\section{Contact density from the large-$q$ structure factor}

\subsection{Model and conventions}

The interior of a model metal line is described as a three-dimensional, unpolarised, homogeneous electron gas of density $n$. The ion cores are replaced by a rigid uniform positive background, and the electrons have the free mass $m$ and repel each other through $e^2/(4\pi\varepsilon_0 r)$. The pair distribution function $g(r)$ counts both spins and tends to 1 at large $r$. The static structure factor is, for $q\neq 0$,
\begin{equation}
S(q)=1+n\int \left[g(r)-1\right]e^{-i\mathbf q\cdot\mathbf r}\,d^3r .
\label{eq:def}
\end{equation}
The Bohr radius is $a_B=4\pi\varepsilon_0\hbar^2/(me^2)$. The unknowns are the density $n$, the contact value $g(0)$ and the coefficient $g_3=g'''(0)/6$ of $r^3$ in $g(r)$.

\subsection{The problem}

The following readings are made up for this exercise and rounded as data are. An inelastic x-ray measurement on the line gives the long-wavelength plasmon energy $E_p=\hbar\omega_p$ as 15.0 eV with standard error 0.1 eV. At large wave number it gives, per conduction electron and after normalisation:

\begin{center}
\begin{tabular}{cc}
$q$ (nm$^{-1}$) & $10^5\,[1-S(q)]$\\ \hline
40 & 549\\
45 & 319\\
50 & 210\\
60 & 91\\
70 & 54\\
80 & 26
\end{tabular}
\end{center}

Each entry in the second column has an independent error of mean zero and standard deviation 5 in the units of that column. The wave-number scale has a common relative standard error $\sigma_\epsilon$ of 0.3\%. The errors of $E_p$, of the scale and of the entries are independent. Find $n$, $g(0)$ and $g_3$ with their standard errors.

\subsection{From the Coulomb cusp to the tail}

Let two electrons approach each other while their centre of mass and all other electrons stay at fixed, separate places. The kinetic energy of relative motion is $-(\hbar^2/m)\nabla_r^2$. A component of the wave function with relative angular momentum $l$ starts as $r^lY_{lm}(1+\gamma_l r)$. Since
\begin{equation}
\nabla^2\left(r^{l+1}Y_{lm}\right)=2(l+1)\,r^{l-1}Y_{lm},
\end{equation}
the terms of order $r^{l-1}$ in the Schr\"odinger equation cancel if
\begin{equation}
\frac{\hbar^2}{m}\,2(l+1)\gamma_l=\frac{e^2}{4\pi\varepsilon_0},
\qquad
\gamma_l=\frac{1}{2(l+1)a_B}.
\label{eq:cusp}
\end{equation}

For antiparallel spins the spatial amplitude is $\phi_0[1+r/(2a_B)]+\mathbf r\cdot\mathbf v+O(r^2)$. In the average of its square over the directions of $\mathbf r$ the cross term linear in $\mathbf r\cdot\mathbf v$ vanishes, which leaves $|\phi_0|^2(1+r/a_B)+O(r^2)$. For parallel spins the amplitude is odd in $\mathbf r$ and starts as $(\mathbf r\cdot\mathbf v)[1+r/(4a_B)]$. With the premise that these expansions survive the integration over the other coordinates,
\begin{equation}
g_{\uparrow\downarrow}=g_{\uparrow\downarrow}(0)\left(1+\frac{r}{a_B}\right)+O(r^2),
\qquad
g_{\uparrow\uparrow}=C r^2\left(1+\frac{r}{2a_B}\right)+O(r^4).
\end{equation}
In the unpolarised gas $g=(g_{\uparrow\uparrow}+g_{\uparrow\downarrow})/2$, hence
\begin{equation}
g(0)=\tfrac12 g_{\uparrow\downarrow}(0),\qquad g'(0)=\frac{g(0)}{a_B}.
\label{eq:gprime}
\end{equation}

The angular integral in \eqref{eq:def} gives
\begin{equation}
S(q)-1=\frac{4\pi n}{q}\int_0^\infty f(r)\sin(qr)\,dr,
\qquad f(r)=r\,[g(r)-1].
\end{equation}
Let $f$ have six continuous derivatives on $r\ge 0$, one-sided at the origin. Let $f$ and its first five derivatives vanish at infinity, and let the sixth be integrable. Six integrations by parts yield
\begin{equation}
\int_0^\infty f\sin(qr)\,dr
=\frac{f(0)}{q}-\frac{f''(0)}{q^3}+\frac{f^{(4)}(0)}{q^5}
-\frac{1}{q^6}\int_0^\infty f^{(6)}\sin(qr)\,dr .
\end{equation}
By the Riemann--Lebesgue lemma the last integral tends to zero. Here $f(0)=0$, $f''(0)=2g'(0)$ and $f^{(4)}(0)=4g'''(0)=24g_3$. With \eqref{eq:gprime},
\begin{equation}
1-S(q)=\frac{8\pi n\,g(0)}{a_B q^4}-\frac{96\pi n\,g_3}{q^6}+o(q^{-7}).
\label{eq:tail}
\end{equation}
With $n=k_F^3/(3\pi^2)$ the first coefficient becomes $8k_F^3g(0)/(3\pi a_B)$.

Parallel pairs have no linear term. Their $r^3$ term contributes $C/(4a_B)$ to $g_3$, so they enter the tail first at order $q^{-6}$, with the contribution $+24\pi nC/(a_Bq^6)$ to $S(q)$. The coefficient of $q^{-4}$ thus measures antiparallel pairs at contact.

\subsection{Density from the plasmon}

Displace the electron gas of a slab by $u$ along the slab normal. The surface charges produce the field $neu/\varepsilon_0$, and each electron obeys $m\ddot u=-ne^2u/\varepsilon_0$. The frequency of this oscillation is the long-wavelength plasmon frequency, so that
\begin{equation}
n=\frac{\varepsilon_0 m E_p^2}{e^2\hbar^2}.
\label{eq:density}
\end{equation}
The reading gives $n={}$163 nm$^{-3}$ and $k_F={}$16.9 nm$^{-1}$. Since $n\propto E_p^2$, the relative error of $n$ is $2\sigma_E/E_p$, with $\sigma_E$ the standard error of $E_p$. This is 1.3\%, or 2.2 nm$^{-3}$.

\subsection{Two-parameter fit of the tail}

The fit model keeps the two terms written out in \eqref{eq:tail}. Choose the reference wave number $Q={}$50 nm$^{-1}$ and set $x_i=q_i/Q$ and $y_i=1-S(q_i)$. Then
\begin{equation}
y_i=\alpha x_i^{-4}+\beta x_i^{-6}+\eta_i,
\qquad
\alpha=\frac{8\pi n g(0)}{a_BQ^4},
\qquad
\beta=-\frac{96\pi n g_3}{Q^6},
\label{eq:model}
\end{equation}
where the errors $\eta_i$ have the common standard deviation $\sigma$. Define
\begin{equation}
s_k=\sum_i x_i^{-k},\qquad
Y_k=\sum_i y_i x_i^{-k},\qquad
D=s_8s_{12}-s_{10}^2 .
\end{equation}
Setting the derivatives of the sum of squared residuals with respect to $\alpha$ and $\beta$ to zero gives
\begin{equation}
s_8\hat\alpha+s_{10}\hat\beta=Y_4,\qquad
s_{10}\hat\alpha+s_{12}\hat\beta=Y_6,
\label{eq:normal}
\end{equation}
and therefore
\begin{equation}
\hat\alpha=\frac{s_{12}Y_4-s_{10}Y_6}{D},\qquad
\hat\beta=\frac{s_8Y_6-s_{10}Y_4}{D}.
\label{eq:solution}
\end{equation}
The data yield $10^3\hat\alpha={}$1.70 and $10^3\hat\beta={}$0.345.

The sum of squared residuals divided by $\sigma^2$ is 3.88. Its expected value in the model is the number of data minus the number of fitted parameters, $6-2=4$. For Gaussian errors its standard deviation is $\sqrt8$, and the value found lies within this distance of 4.

Elimination of $n$ from $\alpha$ by means of \eqref{eq:density} also removes the charge:
\begin{equation}
g(0)=2\alpha\left(\frac{E_Q}{E_p}\right)^2,
\qquad E_Q=\frac{\hbar^2Q^2}{2m}.
\label{eq:energy}
\end{equation}
With $E_Q={}$95.2 eV the contact value is $g(0)={}$0.137. From the second coefficient,
\begin{equation}
g_3=-\frac{\beta Q^6}{96\pi n},
\label{eq:g3}
\end{equation}
which gives $g_3={}$−110 nm$^{-3}$.

\subsection{How the errors carry through}

\paragraph{Scatter of the readings.} By \eqref{eq:solution} the estimates are linear in the data, $\hat\alpha=\sum_i a_iy_i$ and $\hat\beta=\sum_i b_iy_i$, with
\begin{equation}
a_i=\frac{s_{12}x_i^{-4}-s_{10}x_i^{-6}}{D},\qquad
b_i=\frac{s_8x_i^{-6}-s_{10}x_i^{-4}}{D}.
\end{equation}
For independent errors the variance of $\hat\alpha$ is $\sigma^2\sum_ia_i^2$. The sum equals $(s_{12}^2s_8-s_{12}s_{10}^2)/D^2=s_{12}/D$. The other two sums follow in the same way:
\begin{equation}
\sigma_\alpha^2=\sigma^2\frac{s_{12}}{D},\qquad
\sigma_\beta^2=\sigma^2\frac{s_8}{D},\qquad
\mathrm{cov}(\hat\alpha,\hat\beta)=-\sigma^2\frac{s_{10}}{D}.
\label{eq:cov}
\end{equation}
Numerically $10^3\sigma_\alpha={}$0.093 and $10^3\sigma_\beta={}$0.066. The correlation coefficient is $-s_{10}/\sqrt{s_8s_{12}}={}$−0.985. An upward error of one coefficient therefore tends to accompany a downward error of the other.

\paragraph{Scale and plasmon energy.} If every wave number is multiplied by $1+\epsilon$, the ratios $x_i$ stay fixed when $Q$ is multiplied by the same factor. The fitted $\hat\alpha$ and $\hat\beta$ then do not change, while $g(0)\propto Q^4$ and $g_3\propto Q^6$. Both quantities vary as $E_p^{-2}$ at fixed $\alpha$ and $\beta$. To first order in the independent errors,
\begin{equation}
\left(\frac{\sigma_{g(0)}}{g(0)}\right)^2=
\left(\frac{\sigma_\alpha}{\hat\alpha}\right)^2+
\left(\frac{2\sigma_E}{E_p}\right)^2+(4\sigma_\epsilon)^2,
\label{eq:error}
\end{equation}
\begin{equation}
\left(\frac{\sigma_{g_3}}{g_3}\right)^2=
\left(\frac{\sigma_\beta}{\hat\beta}\right)^2+
\left(\frac{2\sigma_E}{E_p}\right)^2+(6\sigma_\epsilon)^2 .
\end{equation}
The three terms under the square for $g(0)$ correspond to 5.5\%, 1.3\% and 1.2\%. The scatter of $S(q)$ is the largest of them.

\paragraph{Normalisation.} The readings were taken as correctly normalised. If instead a common offset $\delta$ is added to all $y_i$, equation \eqref{eq:solution} gives the shift
\begin{equation}
\delta\hat\alpha=K\delta,\qquad
K=\frac{s_{12}s_4-s_{10}s_6}{D}.
\end{equation}
Here $K={}$2.90. An offset of 3.2 in the units of the table's second column moves $\hat\alpha$ by one $\sigma_\alpha$. This is less than the standard deviation of a single entry.

\paragraph{Leaving out the second term.} A fit with $\beta$ set to zero gives $\hat\alpha_1=Y_4/s_8$. The first equation in \eqref{eq:normal} then yields
\begin{equation}
\hat\alpha_1-\hat\alpha=\frac{s_{10}}{s_8}\hat\beta .
\end{equation}
This difference exceeds $3\sigma_\alpha$ for the present data and would change the inferred contact value to 0.176. The $q^{-6}$ term is thus needed to extract $g(0)$ from this window.

How does the $q^{-6}$ term change the value extrapolated to large $q$? With $10^3x^4[1-S(q)]$ plotted against $x^{-2}$ for $Q={}$50 nm$^{-1}$, the two-term fit is a straight line that meets the vertical axis at $10^3\hat\alpha={}$1.70, while the fit with $\beta=0$ stays at 2.18. The readings fall below this horizontal line at all but the smallest $q$; their standard deviation in this plot is $10^3x^4\sigma$, so the points at the left scatter most.

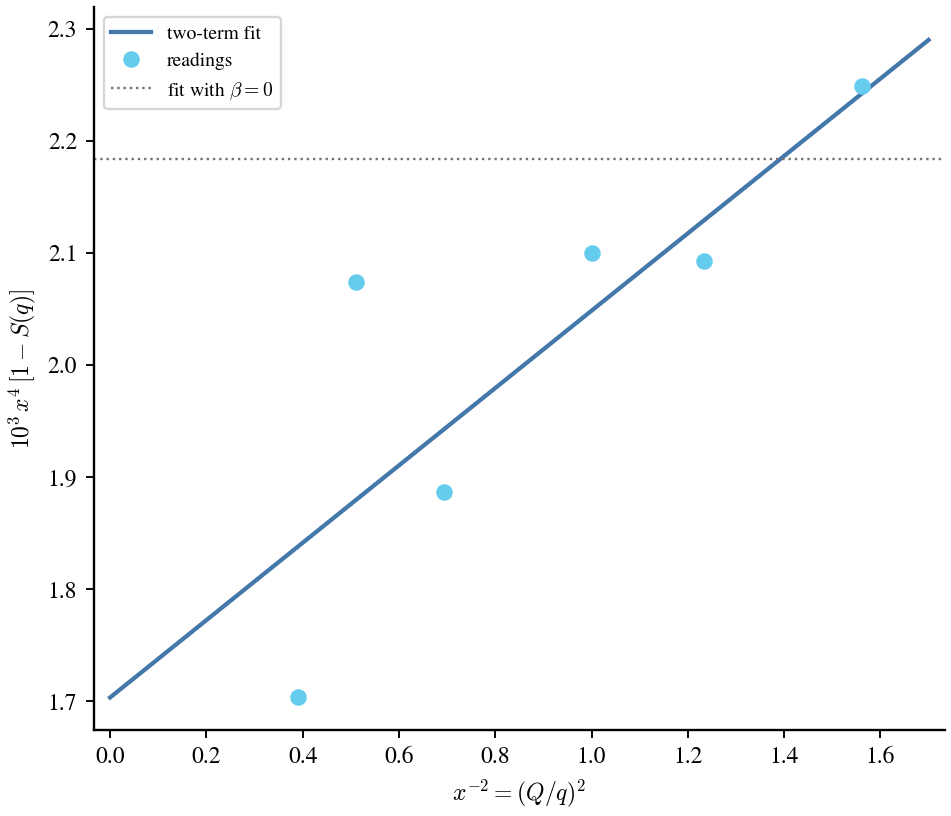

\subsection{Result}

The inferred parameters of the model line, with one standard error, are
\begin{center}
\begin{tabular}{lcc}
Quantity & Value & Standard error\\ \hline
$n$ (nm$^{-3}$) & 163 & 2.2\\
$g(0)$ & 0.137 & 0.0079\\
$g_3$ (nm$^{-3}$) & −110 & 21
\end{tabular}
\end{center}
By \eqref{eq:gprime}, $g_{\uparrow\downarrow}(0)=2g(0)={}$0.275. At contact the density of antiparallel electrons around a given electron is this fraction of its mean value $n/2$, and the density of parallel electrons is zero. These values rest on the homogeneous model, on correct normalisation and on the two-term form of the tail within the measured window.